# How does oxygen near a silica crucible change the sign of a silicon melt's surface-tension slope?

## Question

I am modelling the free surface of a silicon melt close to a silica crucible at 1700 K. Dissolved oxygen adsorbs on the surface, and I describe it with a Langmuir isotherm: the coverage is $q = Ka/(1+Ka)$, where $a$ is the oxygen activity and $K \propto e^{-H/RT}$. My starting point is $Ka = 1$, so half of the sites are filled.

These are the parameters of my model, all assumed:

- the oxygen-free melt has a constant slope $\gamma_0' = d\gamma_0/dT$ of −0.150 mN/(m K);
- the saturation coverage $G$ is 5 × 10⁻⁶ mol/m²;
- the adsorption enthalpy $H$ is −200 kJ/mol, so adsorption is exothermic.

I find that the slope $d\gamma/dT$ at fixed activity comes out positive, although that of the oxygen-free melt is negative. How robust is this reversal? In particular, what happens to the slope if I start from $Ka=1$ each time and change one thing:

1. cut the oxygen activity to one tenth;
2. double the oxygen activity;
3. heat the melt by 50 K at fixed activity;
4. halve the strength of the binding, keeping $Ka = 1$;
5. let the activity follow saturation with silica as the temperature varies, instead of holding it fixed?

I would like to see the sign from an argument first, and then the size.

## Answer

The reversal survives changes 2 and 3, and it is lost in changes 1, 4 and 5. The last two are the instructive ones, because they leave the coverage and the surface tension at 1700 K as they were and still flip the slope.

### The slope and its three parts

Let $a$ be the activity of dissolved atomic oxygen on the Henry scale, so that in a dilute melt fixed $a$ means fixed oxygen content. $H$ is then the molar enthalpy of moving oxygen from the dissolved state to the surface. I take $H$, $G$ and the prefactor of $K$ as independent of temperature.

At constant temperature the Gibbs adsorption equation reads $d\gamma = -RT\,Gq\,d\ln a$. Here $Gq$ is the oxygen excess relative to a dividing surface with zero silicon excess. Integrating from the oxygen-free melt gives

$$\gamma = \gamma_0(T) - RTG\int_0^a \frac{K\,da'}{1+Ka'} = \gamma_0(T) - RTG\ln(1+Ka).$$

At $Ka=1$ the oxygen lowers the tension by 49.0 mN/m.

Now differentiate with respect to $T$ at fixed $a$. Since $d\ln K/dT = H/(RT^2)$,

$$S \equiv \left(\frac{\partial\gamma}{\partial T}\right)_a = \gamma_0' - RG\ln(1+Ka) - \frac{GHq}{T}.$$

The three parts have distinct meanings:

- $\gamma_0'$ belongs to the oxygen-free melt and is negative here.
- $-RG\ln(1+Ka)$ is what remains of the oxygen effect if $K$ is held constant. It is negative too, because the tension reduction is proportional to $T$ at fixed $Ka$.
- $-GHq/T$ comes from the change of $K$. For $H<0$ it is positive: heating drives oxygen off the surface, and the tension recovers.

I will call the third part the desorption term. With the two dimensionless quantities $x = Ka$ and $h = -H/(RT)$, the slope becomes

$$S = \gamma_0' + RG\left[\frac{hx}{1+x} - \ln(1+x)\right].$$

In your model $h$ is 14.1. At $x=1$ the desorption term is 0.294 mN/(m K), while the logarithmic term is −0.0288 mN/(m K). Together with $\gamma_0'$ they give

$$S = \gamma_0' + RG\left(\frac h2 - \ln 2\right),$$

which is 0.115 mN/(m K). This is the positive slope you found, and the baseline for everything below.

### Change 1: one tenth of the oxygen activity

**Argument.** The temperature is unchanged, so $K$ and $h$ are unchanged and $x$ drops from 1 to $1/10$. The coverage drops from $1/2$ to $1/11$. The desorption term is proportional to coverage, so it shrinks by a factor $11/2$, to 0.0535 mN/(m K). That is less than the magnitude of $\gamma_0'$. The logarithmic term can only lower the sum further, so the slope must be negative.

**Calculation.** With $x = 1/10$,

$$S = \gamma_0' + RG\left(\frac{h}{11} - \ln\frac{11}{10}\right),$$

which is −0.100 mN/(m K). The shift from the baseline is −0.216 mN/(m K), and the normal negative sign is restored.

The crossing lies where the bracket equals $-\gamma_0'/(RG)$. Solving for $x$ gives 0.385. Since you started at $x=1$, this number is also the fraction of the original activity at which the slope vanishes.

### Change 2: twice the oxygen activity

**Argument.** More oxygen strengthens two opposing terms. The desorption term grows with coverage, which saturates; the logarithmic term keeps growing. To see which one wins, differentiate at constant temperature:

$$\frac{\partial S}{\partial \ln a} = RG\,\frac{x\,(h-1-x)}{(1+x)^2}.$$

The sign is that of $h-1-x$. At $x=1$ it is positive if $h>2$, which your model satisfies. Throughout the doubling, $x$ stays below $h-1$, so the slope becomes more positive.

For the size, the derivative at $x=1$ is $RG(h-2)/4$. Multiplied by $\ln 2$, it predicts a rise of 0.0875 mN/(m K).

**Calculation.** At $x=2$ the coverage is $2/3$, and

$$S = \gamma_0' + RG\left(\frac{2h}{3} - \ln 3\right),$$

which is 0.196 mN/(m K). The rise is 0.0812 mN/(m K).

The same derivative shows that adding oxygen does not strengthen the reversal indefinitely. The slope is greatest at $x = h-1$, where

$$S_{\max} = \gamma_0' + RG\,(h-1-\ln h).$$

In the Langmuir model with your parameters, this maximum is 0.287 mN/(m K), at $Ka$ equal to 13.1. Beyond it the coverage has little left to gain, and the logarithm pulls the slope down again.

### Change 3: a hotter melt at fixed activity

**Argument.** Three things happen when $T$ rises. The factor $1/T$ weakens the desorption term. The coverage falls, which weakens it again. But the logarithmic term, which is negative, also becomes smaller in magnitude, and that raises the slope.

The first and third effects cancel. The factor $1/T$ contributes $-RGhq/T$ to $dS/dT$. The logarithm contributes $+RGhq/T$, because $dx/dT = -hx/T$. What remains is the loss of coverage, $dq/dT = -hq(1-q)/T$, multiplied by $RGh$. With constant $\gamma_0'$,

$$\left(\frac{\partial S}{\partial T}\right)_a = -\frac{RGh^2q(1-q)}{T} = -\frac{GH^2q(1-q)}{RT^3}.$$

This is negative for either sign of $H$, since $H$ enters squared. Heating therefore weakens your reversal. At half coverage $q(1-q)=1/4$, and the rate is −0.00122 mN/(m K²). Over 50 K this predicts a shift of −0.0612 mN/(m K), smaller in magnitude than the baseline slope, so the sign should survive.

**Calculation.** At the new temperature $T_1$ and fixed $a$,

$$Ka = \exp\left[-\frac HR\left(\frac1{T_1}-\frac1T\right)\right],$$

which is 0.667. Putting this and $T_1$ into the full slope formula gives 0.0575 mN/(m K), a shift of −0.0578 mN/(m K). The slope is still positive.

Continued heating at the same activity brings it to zero at 1810 K. Because $\partial S/\partial T<0$, the slope is positive below that temperature and negative above it. The surface tension at fixed activity thus has a maximum there.

### Change 4: half the binding strength at the same $Ka$

**Argument.** Keeping $Ka=1$ while changing $H$ means that the prefactor of $K$ is adjusted to compensate. The coverage stays at $1/2$ and the tension at 1700 K does not change. The logarithmic term does not change either. The desorption term, however, is proportional to $H$ and loses half its value. That loss is 0.147 mN/(m K), more than the whole baseline slope. The sign must flip.

**Calculation.** Replacing $H$ by $H/2$ gives

$$S = \gamma_0' - RG\ln2 - \frac{GH}{4T},$$

which is −0.0318 mN/(m K).

The borderline at $Ka=1$ follows from setting the original slope to zero:

$$-H_{\rm c} = 2T\left(R\ln 2 - \frac{\gamma_0'}{G}\right).$$

For your values of $G$ and $\gamma_0'$, the exothermic enthalpy must exceed 122 kJ/mol in magnitude. Being exothermic is thus necessary for the reversal when $\gamma_0'<0$, but it is not sufficient.

With the weaker binding, more oxygen can bring the reversal back. The optimum from change 2 now sits at $Ka = h/2-1$, with $h$ still denoting the original value. This is 6.07, and the slope there is 0.0212 mN/(m K), which is positive again.

At which oxygen activities is the slope reversed, and how much of that range survives when the binding is halved? The plot shows $S$ against $Ka$ at 1700 K for $H$ and for $H/2$, with $\gamma_0'$ at −0.150 mN/(m K) and $G$ at 5 × 10⁻⁶ mol/m². The original curve crosses zero at $Ka$ equal to 0.385 and stays positive up to the right edge, whereas the curve for half the binding is still negative at $Ka=1$ and is positive only in a limited range around its maximum.

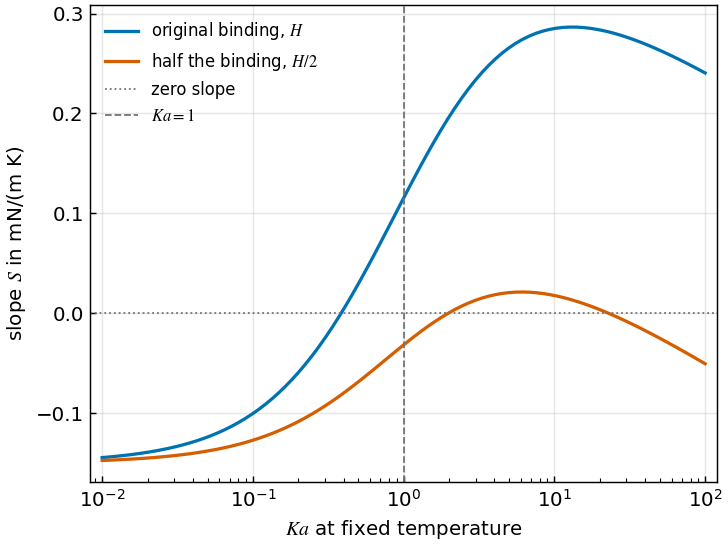

### Change 5: the activity follows silica saturation

**Argument.** Up to here, two surface points at different temperatures had the same oxygen activity. Now suppose that each point has the activity of a melt saturated with silica at its own temperature. The reaction per mole of oxygen is

$$\tfrac12\,\mathrm{SiO_2(s)} \rightarrow \tfrac12\,\mathrm{Si(l)} + \mathrm{O(dissolved)}.$$

Take silica as pure and the silicon activity as 1. Let the reaction enthalpy $H_s$ be constant, with an assumed value of 150 kJ/mol. Then $d\ln a/dT = H_s/(RT^2)$, and a hotter point carries more dissolved oxygen. This resupply counteracts thermal desorption, so the slope must fall.

The size follows from the total derivative along saturation:

$$\frac{d\gamma}{dT} = \left(\frac{\partial\gamma}{\partial T}\right)_a + \left(\frac{\partial\gamma}{\partial\ln a}\right)_T\frac{d\ln a}{dT} = S - \frac{GH_sq}{T}.$$

The correction at $q=1/2$ is −0.221 mN/(m K). Its magnitude exceeds the baseline slope, so the reversal disappears.

**Calculation.** Combining the two enthalpies,

$$\left(\frac{d\gamma}{dT}\right)_{\rm sat} = \gamma_0' - RG\ln(1+Ka) - \frac{G(H+H_s)q}{T}.$$

At $Ka=1$ this is −0.105 mN/(m K).

The sum $H+H_s$ is the enthalpy of taking oxygen from solid silica to the melt surface. It is −50 kJ/mol here: still exothermic, but below the borderline magnitude found in change 4. For a surface that stays saturated, this sum takes the place of $H$ in the reversal criterion.

### All five changes together

All slopes are in mN/(m K) and belong to the model with the assumed parameters. The last row is the derivative along saturation; the others are at fixed activity.

| Condition | Slope | Shift from baseline | Sign reversed relative to oxygen-free melt? |
|---|---:|---:|---|
| Baseline, $Ka=1$ | 0.115 | 0 | yes |
| 1. One tenth of the activity | −0.100 | −0.216 | no |
| 2. Twice the activity | 0.196 | 0.0812 | yes |
| 3. Hotter by 50 K | 0.0575 | −0.0578 | yes |
| 4. Half the binding strength | −0.0318 | −0.147 | no |
| 5. Silica saturation | −0.105 | −0.221 | no |

### What the sign does to the surface

A gradient of surface tension exerts a tangential force per area on the liquid, directed toward higher tension. Along a surface coordinate $s$ it is

$$\tau_s = \frac{d\gamma}{ds} = \frac{d\gamma}{dT}\,\frac{dT}{ds},$$

where $d\gamma/dT$ is taken under the condition that holds along the surface. At uniform activity, your baseline melt is therefore pulled toward the hotter side. With one tenth of the activity, or with half the binding strength, it is pulled toward the colder side. The same holds if the activity follows silica saturation.

Change 3 adds a case with both directions. If the surface has uniform activity and spans the temperature of maximum tension, the colder part is pulled toward hotter liquid and the hotter part toward colder liquid. Both pulls point to the isotherm at 1810 K.

So before assigning a sign to the slope near the crucible, specify two things besides $Ka$: the adsorption enthalpy, and how the oxygen activity varies with temperature along the surface. Changes 4 and 5 show that the same coverage and the same tension are compatible with either sign.